# The constriction length above a periodic array of plated lines

## Problem

Permalloy (nickel–iron) stripes of width $w$ = 5 µm are plated through a resist mask at a pitch $p$ = 8 µm. Consider the moment at which the tops of the stripes are flush with the resist. Take the surface as flat and fixed, the stripes as infinitely long, the array as infinite and transport as steady. The resist passes neither current nor dissolved species.

A *superficial* current density is the current divided by the whole area, metal plus resist. Cathodic current densities count as positive. The bath is a model with assumed parameters, and the results that use them belong to that model.

**(a)** Show that crowding of the current onto equipotential stripes adds a length $\ell$ to the one-dimensional transport path. Derive $\ell$ and evaluate it.

**(b)** Let the bath have an assumed uniform conductivity $\kappa$ = 10 S/m, and let the solution touching the stripes be at a single potential (the primary current distribution). A plane at an assumed height $H$ = 100 µm is also an equipotential. Find the ohmic drop at a superficial current density $j$ = 100 A/m², and the part of it due to constriction.

**(c)** In a separate model, Fe²⁺ moves by diffusion alone through a stagnant layer of assumed thickness $\delta$ = 10 µm, with an assumed diffusion coefficient $D$ = 5.0 × 10⁻¹⁰ m²/s. Its concentration has the assumed value $c_b$ = 2.5 mol/m³ at the top of the layer and is zero on the stripes, which defines the limiting current. Each ion takes two electrons. Find the limiting current density and compare it with that of an unpatterned (blanket) film.

**(d)** Add to model (c) the two-electron deposition of nickel, at an assumed uniform partial current density $j_{\mathrm{Ni}}$ = 100 A/m² on every metal surface, stripe or blanket. Find the atomic fraction of iron being deposited on the blanket film, on a stripe as a whole, and at the centre of a stripe.

## Solution

Answer each question before reading past it.

### Step 1. Reduce both models to one problem

Let $x$ run across the stripes from the centre of one of them, and let $y$ be the height above the surface. By symmetry, nothing crosses the planes $x=\pm p/2$, so one cell suffices.

> **Predict.** What do the potential of part (b) and the concentration of part (c) have in common?

Both obey Laplace's equation. The current density $-\kappa\nabla\phi$ and the molar flux $-D\nabla c$ are free of divergence, and $\kappa$ and $D$ are uniform. Measure $\phi$ from its value in the solution at the stripes, so that $\phi$ and $c$ both vanish there. With $N$ the superficial molar flux towards the surface, write

$$\phi=\frac{j}{\kappa}\,u,\qquad c=\frac{N}{D}\,u .$$

The function $u(x,y)$ has the dimension of length. For now let the bath extend to infinite height. Then $u$ is harmonic, stays bounded at the stripe edges and satisfies these conditions:

| Boundary | Condition |
|---|---|
| Stripe: $y=0$, $\lvert x\rvert<w/2$ | $u=0$ |
| Resist: $y=0$, $w/2<\lvert x\rvert<p/2$ | $\partial u/\partial y=0$ |
| Cell walls: $x=\pm p/2$ | $\partial u/\partial x=0$ |
| Far field: $y\to\infty$ | $\partial u/\partial y\to1$ |

A blanket electrode has $u=y$. Define the constriction length as the offset from that solution:

$$\ell=\lim_{y\to\infty}\,(u-y).$$

### Step 2. Unfold the cell

The floor of the cell carries two different conditions. A conformal map preserves Laplace's equation, equipotentials and insulating boundaries, so we may use one to separate them.

> **Predict.** Which function of $z=x+iy$ lays the floor and both walls of the cell along the real axis?

The sine does. With $\theta=\pi x/p$ and $\eta=\pi y/p$,

$$\sin\frac{\pi z}{p}=\sin\theta\cosh\eta+i\cos\theta\sinh\eta .$$

The imaginary part vanishes on the floor ($\eta=0$) and on the walls ($\theta=\pm\pi/2$), and it is positive inside. Scale the map so that the stripe edges land on $\pm1$:

$$\zeta=\frac{\sin(\pi z/p)}{s},\qquad s=\sin\frac{\pi w}{2p}.$$

The cell becomes the upper half of the $\zeta$ plane. The stripe occupies $-1<\zeta<1$. On the right, the resist runs from $1$ to $1/s$ and the wall from $1/s$ to infinity; the left side is the mirror image. The whole real axis outside the stripe is therefore insulating.

### Step 3. Fold it back with new corners

> **Predict.** The problem would be one-dimensional if the stripe covered the whole floor of a cell. Which map puts the corners at $\zeta=\pm1$?

The inverse sine does. Define

$$G=a+ib=\arcsin\zeta ,$$

on the branch with $\lvert a\rvert<\pi/2$ and $b>0$. The stripe becomes the entire floor $b=0$, and the insulating boundaries become the walls $a=\pm\pi/2$. A multiple of $b$ then satisfies the conditions on stripe, resist and cell walls.

The far-field condition fixes the multiple. The flux of $\nabla u$ through one cell must be $p$, and a conformal map preserves flux. The new cell has width $\pi$, so the gradient in it is $p/\pi$:

$$u=\frac{p}{\pi}\,b=\frac{p}{\pi}\,\operatorname{Im}\,\arcsin\frac{\sin(\pi z/p)}{s}. \tag{1}$$

### Step 4. Read off the length: part (a)

> **Predict.** Far above the surface, how does $b$ differ from $\eta$? Will $\ell$ be positive or negative?

At large height, $\sin(\theta+i\eta)$ approaches $\tfrac{i}{2}e^{\eta-i\theta}$, and likewise $\sin(a+ib)$ approaches $\tfrac{i}{2}e^{b-ia}$. Taking moduli in $\sin G=\sin(\pi z/p)/s$ gives $e^{b}\to e^{\eta}/s$, or $b\to\eta+\ln(1/s)$. Equation (1) becomes $u\to y+\ell$, with

$$\boxed{\;\ell=\frac{p}{\pi}\,\ln\frac{1}{\sin\left(\pi w/2p\right)}\;} \tag{2}$$

For $w<p$ we have $s<1$, so $\ell$ is positive. Seen from far away, the array acts as a blanket electrode set back by $\ell$.

For $w=p$ the length vanishes, as a blanket electrode requires. For a narrow gap, write $s=\cos[\pi(p-w)/2p]$ and expand to obtain $\ell\simeq\pi(p-w)^2/8p$. For narrow stripes, $s\simeq\pi w/2p$ gives $\ell\simeq(p/\pi)\ln(2p/\pi w)$, which grows logarithmically as $w\to0$.

Our stripes cover the fraction $w/p$ = 0.625 of the surface. The angle $\pi w/2p$ is 0.9817 rad, so $s$ = 0.8315 and

$\ell$ = (8 µm / π) × 0.1846 = **0.470 µm**.

### Step 5. Find where the current lands

> **Predict.** Does the centre of a stripe receive more or less than the average over the stripe?

Differentiate $G$ and use the Cauchy–Riemann relation $\partial a/\partial x=\partial b/\partial y$:

$$\frac{\partial u}{\partial y}+i\,\frac{\partial u}{\partial x}=\frac{p}{\pi}\frac{dG}{dz}=\frac{\cos(\pi z/p)}{\sqrt{s^2-\sin^2(\pi z/p)}}. \tag{3}$$

On the stripe this expression is real. It gives the ratio of the local to the superficial current density,

$$g(x)=\frac{\cos(\pi x/p)}{\sqrt{s^2-\sin^2(\pi x/p)}},\qquad \lvert x\rvert<\frac{w}{2}. \tag{4}$$

The ratio diverges at the edges, but its integral is finite. Since $a$ runs from $-\pi/2$ to $\pi/2$ across the stripe, $\int g\,dx=p$: the stripe collects the current of the whole cell.

The mean of $g$ over the stripe is thus $p/w$ = 1.60. The central value is $g(0)=1/s$ = 1.20, which is less than the mean.

### Step 6. Bring the upper boundary down

Parts (b) and (c) fix the potential or concentration on a plane at a finite height $h$, equal to $H$ or $\delta$. Call the solution of that problem $v$, with $v=0$ on the stripes and $v=v_0$ at $y=h$. Define the path length $L$ by setting the superficial gradient equal to $v_0/L$.

> **Predict.** Equation (2) suggests $L=h+\ell$. How could the variation of $u$ along the plane $y=h$ bound the error?

First locate the extremes of $u$ on that plane. Where $\partial u/\partial x=0$, expression (3) is real, and so is its square. For $s<1$ this requires $\cos^2(\pi z/p)$ to be real. Its imaginary part is $-\tfrac12\sin2\theta\sinh2\eta$, so the extremes lie at $x=0$ and $x=\pm p/2$. There Eq. (1) gives the minimum and the maximum,

$$u_-=\frac{p}{\pi}\operatorname{arsinh}\frac{\sinh(\pi h/p)}{s},\qquad u_+=\frac{p}{\pi}\operatorname{arcosh}\frac{\cosh(\pi h/p)}{s}.$$

On the plane, therefore,

$$\frac{v_0\,u}{u_+}\le v\le\frac{v_0\,u}{u_-}.$$

All three functions are harmonic, vanish on the stripes and pass no flux through the insulating boundaries. By the maximum principle the inequalities hold throughout the layer. Because the functions start from zero on a stripe, their normal gradients there have the same order:

$$\frac{v_0\,g}{u_+}\le\frac{\partial v}{\partial y}\le\frac{v_0\,g}{u_-}.$$

Integrating over the stripe and dividing by $p$ gives $u_-\le L\le u_+$.

| Plane | $u_-$ (µm) | $h+\ell$ (µm) | $u_+$ (µm) |
|---|---|---|---|
| $h=\delta$ | 10.4697 | 10.4700 | 10.4703 |
| $h=H$ | 100.4700 | 100.4700 | 100.4700 |

The bounds at $h=\delta$ are 0.61 nm apart, and those at $h=H$ are closer still. Within these bounds we use $L=h+\ell$ and the distribution (4).

### Step 7. The ohmic drop: part (b)

> **Predict.** Should $\ell/\kappa$ be multiplied by the superficial current density or by the mean current density on the metal?

By the superficial one, because $u$ was normalised to unit gradient in the far field, where the current is spread over the whole area. Hence

$$\Delta\phi=\frac{j\,(H+\ell)}{\kappa}=\frac{jH}{\kappa}+\frac{j\ell}{\kappa}. \tag{5}$$

With 1 S = 1 A/V, the two terms are

$jH/\kappa$ = (100 A/m²)(1.00 × 10⁻⁴ m)/(10 S/m) = 1.000 mV,

$j\ell/\kappa$ = (100 A/m²)(4.70 × 10⁻⁷ m)/(10 S/m) = **4.70 µV**.

The total is **1.005 mV**. Constriction raises the drop by the fraction $\ell/H$ = 0.470 %.

In terms of the mean current density on the metal, $j_m=jp/w$, the same extra drop is $j_m(w\ell/p)/\kappa$. The length that goes with $j_m$ is therefore $w\ell/p$ = 0.294 µm.

### Step 8. The limiting current: part (c)

> **Predict.** The resist covers 37.5 % of the surface. Does the superficial limiting current fall by that percentage?

It falls by less. Step 6 with $v_0=c_b$ gives $N=Dc_b/(\delta+\ell)$. The diffusion resistance is a sum of two terms in series,

$$\frac{c_b}{N}=\frac{\delta}{D}+\frac{\ell}{D},$$

namely 20000 s/m for the layer and 940 s/m for the constriction. With the Faraday constant $F$ = 96485 C/mol, the superficial limiting current density of iron is

$$j_{\mathrm{Fe}}=\frac{2FDc_b}{\delta+\ell}=j_{\mathrm{bl}}\,\frac{\delta}{\delta+\ell},\qquad j_{\mathrm{bl}}=\frac{2FDc_b}{\delta}, \tag{6}$$

where $j_{\mathrm{bl}}$ is the blanket value. Inserting the data,

$j_{\mathrm{bl}}$ = 2(96485 C/mol)(5.0 × 10⁻¹⁰ m²/s)(2.5 mol/m³)/(1.00 × 10⁻⁵ m) = 24.1 A/m²,

$j_{\mathrm{Fe}}$ = (24.1 A/m²) × 0.955 = **23.0 A/m²**.

The loss is 4.49 %. The same length $\ell$ has a larger relative effect here than in part (b), because it is added to a shorter path.

### Step 9. The composition: part (d)

> **Predict.** Less iron reaches each unit of total area than on the blanket film. Are the stripes poorer in iron?

They are richer. The iron current is concentrated on the metal, where its mean density is

$$j_{\mathrm{Fe},m}=\frac{p}{w}\,j_{\mathrm{Fe}}=j_{\mathrm{bl}}\,\frac{p}{w}\,\frac{\delta}{\delta+\ell}. \tag{7}$$

This is 1.53 times the blanket value, while the nickel current density on the metal is unchanged by assumption. At the centre of a stripe, Eq. (4) gives the iron current density $j_{\mathrm{Fe}}/s$.

Both ions take two electrons, so their deposition rates are in the ratio of their currents. An iron current density $j'$ on the metal gives the atomic fraction

$$X_{\mathrm{Fe}}=\frac{j'}{j'+j_{\mathrm{Ni}}}.$$

| Surface | $j'$ (A/m²) | $X_{\mathrm{Fe}}$ (%) |
|---|---|---|
| Blanket film | 24.1 | **19.4** |
| Stripe as a whole | 36.9 | **26.9** |
| Centre of a stripe | 27.7 | **21.7** |

These fractions describe the model alloy being deposited at the moment when the stripes are flush with the resist.

Compared with the blanket film, a stripe is richer in iron at every point, as the plot of the local fraction with $j'=j_{\mathrm{Fe}}\,g(x)$ shows for $w$ = 5 µm, $p$ = 8 µm, $\delta$ = 10 µm and $j_{\mathrm{Ni}}$ = 100 A/m². The broad middle of the stripe lies below the 26.9 % of the stripe as a whole, with a minimum of 21.7 % at the centre. The fraction climbs steeply towards the edges, where $g$ diverges; the curve stops just short of them.

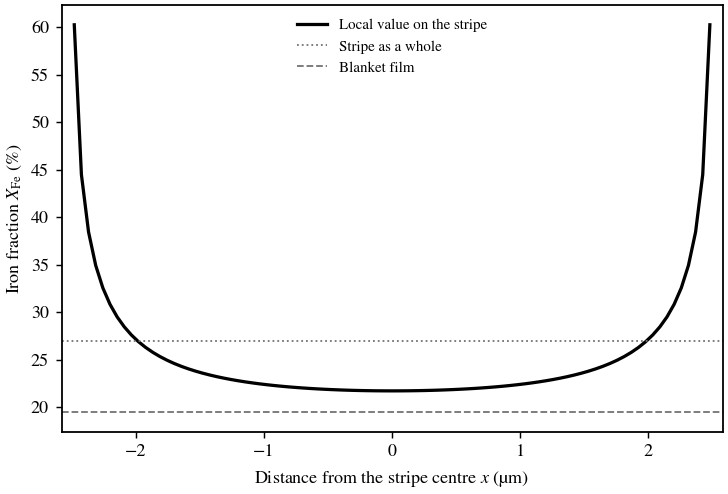

### Step 10. Change the scale

> **Predict.** Halve both $w$ and $p$, keeping the bath and the layer thickness. Does the composition move back towards the blanket value?

It moves further away. At fixed $w/p$, Eq. (2) makes $\ell$ proportional to $p$, so the length falls to 0.235 µm. The factor $p/w$ in Eq. (7) stays the same, while $\delta/(\delta+\ell)$ rises. The iron fraction of a stripe as a whole becomes 27.4 %.

As the pitch tends to zero at this coverage, $\ell$ vanishes and the array draws the full blanket iron current through its smaller metal area. Then $j_{\mathrm{Fe},m}\to j_{\mathrm{bl}}\,p/w$, and the iron fraction tends to 27.8 %.